**Question.** I grow layers on a narrow Si ridge, starting from a single seed. New islands nucleate at random on the layers already present, and their edges run along the ridge. How high is the stack above the seed after a time $t$, and how much does that height vary from run to run?

**Answer.** In the model below, the height grows linearly in time and its fluctuations grow as $t^{1/3}$, with a Tracy–Widom distribution. Four problems lead there.

The model is one-dimensional: every island spans the width of the ridge as soon as it forms.

- At time 0 a seed layer starts at $x=0$, and its two edges move outwards at speed $c$.
- On the seed layer and on every layer above it, islands nucleate as a Poisson process with rate $\rho$ per length and time. None nucleate on the bare ridge.
- Island edges also move outwards at speed $c$, and islands of the same layer merge when they meet.
- The height $h$ counts layers above the seed layer, which itself has height 0.

## Problem 1: from growth to permutations

*Show that the height at the centre is the length of a longest increasing subsequence, and find the mean number of points involved.*

**Solution.** Call the forward cone of an event $(x_1,t_1)$ the set of points with $|x-x_1|<c(t-t_1)$. Let $R_n$ be the space-time region where $h\ge n$. Then $R_0$ is the forward cone of the seed.

An event in $R_{n-1}$ does one of two things:

- If the height there is $n-1$, it starts an island of layer $n$. The island fills the forward cone of the event, because the layer below spreads at the same speed and its edge is never overtaken.
- If the height there is already $n$ or more, the event lies in $R_n$. Its forward cone then lies in $R_n$ too, since the edges of layer $n$ move outwards at speed $c$ until they merge.

So $R_n$ is the union of the forward cones of all events in $R_{n-1}$. By induction, $h(0,t)$ is the largest number of events in a chain in which each event lies in the forward cone of the one before, the first lies in the cone of the seed, and $(0,t)$ lies in the cone of the last.

Now use the coordinates
$$u=ct'+x',\qquad v=ct'-x'.$$
One event lies in the forward cone of another exactly when both its $u$ and its $v$ are larger. The events that can contribute fill the square $0<u,v<ct$. Since $du\,dv=2c\,dx'\,dt'$, their density in the square is $\rho/(2c)$, and their mean number is
$$N=\frac{\rho}{2c}(ct)^2=\frac{\rho c t^2}{2}.$$

The actual number $k$ of events is Poisson distributed with mean $N$. Given $k$, the points are independent and uniform in the square. List them by increasing $u$ and read off the ranks of their $v$: this is a uniformly random permutation of $k$ objects. A chain is an increasing subsequence, so $h(0,t)$ is the length of the longest one.

## Problem 2: the distribution at finite $N$

*Find the probability that the height at the centre is at most $n$.*

**Solution.** Start with $n=1$. The height is at most 1 when no two points are in increasing order. Of the $k!$ permutations, one qualifies, the decreasing one. Hence
$$P(h\le1)=e^{-N}\sum_{k=0}^{\infty}\frac{N^k}{k!}\,\frac1{k!}=e^{-N}I_0(2\sqrt N),$$
with $I_0$ the modified Bessel function.

Gessel's theorem extends this to every $n\ge1$:
$$P(h\le n)=e^{-N}\det\big[I_{j-k}(2\sqrt N)\big]_{j,k=0}^{n-1}.$$

The size of this determinant grows with $n$. The Borodin–Okounkov identity turns it into a form suited to large $N$:
$$P(h\le n)=\det(1-B^2),\qquad B_{jm}=J_{n+j+m+1}(2\sqrt N),\quad j,m=0,1,2,\dots$$

For $N=4$ and $n=3$, both determinants give 0.87786.

## Problem 3: the Tracy–Widom limit

*Find the scale of the fluctuations for large $N$ and their limiting law.*

**Solution.** The matrix $B$ contains Bessel functions whose order $\nu$ is near the argument $2\sqrt N$. Write
$$\nu=2\sqrt N+N^{1/6}\sigma,\qquad J_\nu(2\sqrt N)\simeq N^{-1/6}f(\sigma).$$
A unit step in $\nu$ is a step $\delta=N^{-1/6}$ in $\sigma$. The recurrence $J_{\nu+1}(z)+J_{\nu-1}(z)=(2\nu/z)J_\nu(z)$ at $z=2\sqrt N$ becomes
$$f(\sigma+\delta)+f(\sigma-\delta)-2f(\sigma)=\left(\frac{\nu}{\sqrt N}-2\right)f(\sigma)=\delta^2\sigma f(\sigma).$$
Divide by $\delta^2$ and let $\delta\to0$:
$$f''=\sigma f.$$
This is Airy's equation, and it shows why the exponent is $1/6$: with that choice both sides are of order $\delta^2$. The classical transition-region limit of the Bessel function selects the decaying solution and fixes its amplitude, $f=\mathrm{Ai}$.

Next set
$$s=\frac{n-2\sqrt N}{N^{1/6}},\qquad x_j=\left(j+\tfrac12\right)\delta.$$
The order in $B_{jm}$ is $n+(j+\tfrac12)+(m+\tfrac12)$, so
$$B_{jm}\simeq\delta\,\mathrm{Ai}(s+x_j+x_m).$$
This is the midpoint rule, with spacing $\delta$, for the integral operator $A_s$ on $L^2(0,\infty)$ with kernel $\mathrm{Ai}(s+x+y)$. The limiting determinant is therefore
$$F_2(s)=\det(1-A_s^2).$$
The kernel of $A_s^2$ is
$$\int_0^\infty \mathrm{Ai}(s+x+\lambda)\,\mathrm{Ai}(s+y+\lambda)\,d\lambda,$$
which is the Airy kernel shifted by $s$. Thus $F_2$ is the GUE Tracy–Widom distribution function.

The argument above identifies the limit. The Baik–Deift–Johansson theorem supplies the proof of convergence, both in law and for the moments:
$$\frac{h-2\sqrt N}{N^{1/6}}\longrightarrow\chi,\qquad P(\chi\le s)=F_2(s).$$

In short, $h\simeq2N^{1/2}+N^{1/6}\chi$, where the sign $\simeq$ refers to the distribution at large $N$.

## Problem 4: the silicon ridge

*A ridge 1200 nm long carries the seed at its middle. Take an assumed nucleation rate $\rho$ of 0.002 per nm and second and an assumed edge speed $c$ of 5 nm/s. Estimate the height above the seed after 200 s, its spread, and the probability that it is at most 24 layers.*

**Solution.** First check that the ends of the ridge do not matter. The events that can affect the centre satisfy $|x'|<ct'$ and $|x'|<c(t-t')$, so they lie within $ct/2$ of the seed. A ridge of length $ct$, here 1000 nm, contains them all, and the given ridge is longer.

Insert $N=\rho ct^2/2$ into the result of Problem 3:
$$h\simeq\sqrt{2\rho c}\;t+\left(\frac{\rho c}{2}\right)^{1/6}t^{1/3}\chi.$$

The moments of $\chi$ follow from $F_2$ by integration by parts:
$$\langle\chi\rangle=\int_0^\infty(1-F_2)\,ds-\int_{-\infty}^0F_2\,ds,$$
$$\langle\chi^2\rangle=2\int_0^\infty s(1-F_2)\,ds-2\int_{-\infty}^0sF_2\,ds.$$
They give a mean of −1.771 and a standard deviation of 0.902.

For the ridge this means:

- **Points:** the mean number of contributing events is $N=$ 200.
- **Growth rate:** $\sqrt{2\rho c}$ is 0.141 layers per second, so the linear term is 28.3 layers.
- **Mean height:** the negative mean of $\chi$ lowers this by 4.28 layers, which leaves an estimate of 24.0 layers.
- **Run-to-run spread:** the estimated standard deviation is 2.18 layers.

For the probability, put $n=$ 24, which corresponds to $s=$ −1.77. The limiting law gives $F_2(s)=$ 0.515. The finite-$N$ determinant of Problem 2 gives 0.512 for the same model.

These numbers belong to the model with its assumed $\rho$ and $c$. At fixed $\rho$ and $c$, and on a ridge long enough to contain the contributing events, growing for eight times as long multiplies the linear term by 8 and the leading-order spread by 2. The leading-order run-to-run spread of the height at the centre thus grows as $t^{1/3}$, while its ratio to the linear term falls as $t^{-2/3}$.

The height above the seed, estimated from the large-$N$ law, is plotted against the growth time for $\rho=$ 0.002 per nm and second and $c=$ 5 nm/s. The mean stays below the linear term by more than one standard deviation. The band of one standard deviation on either side of the mean widens only slowly as the stack grows.

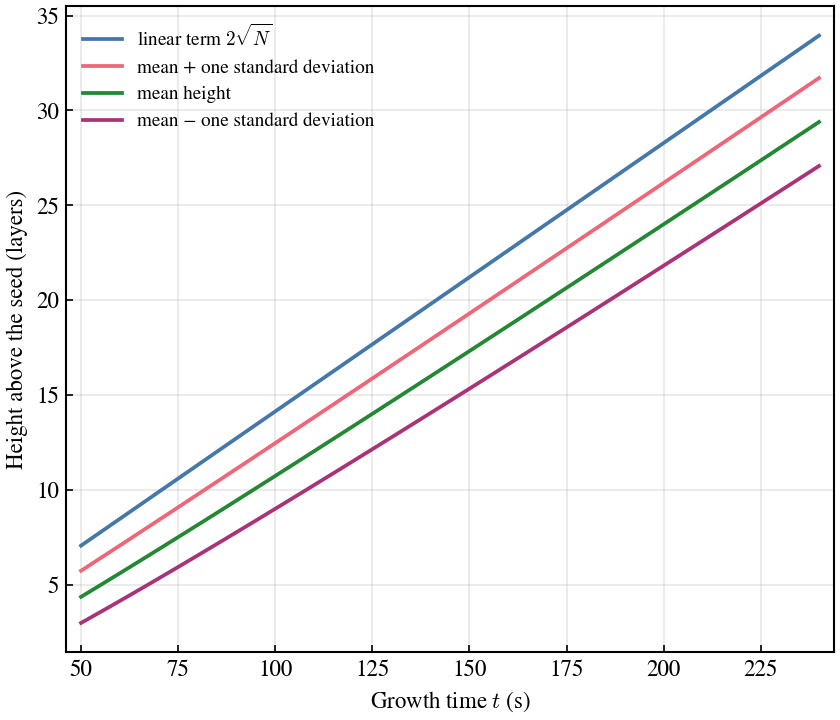

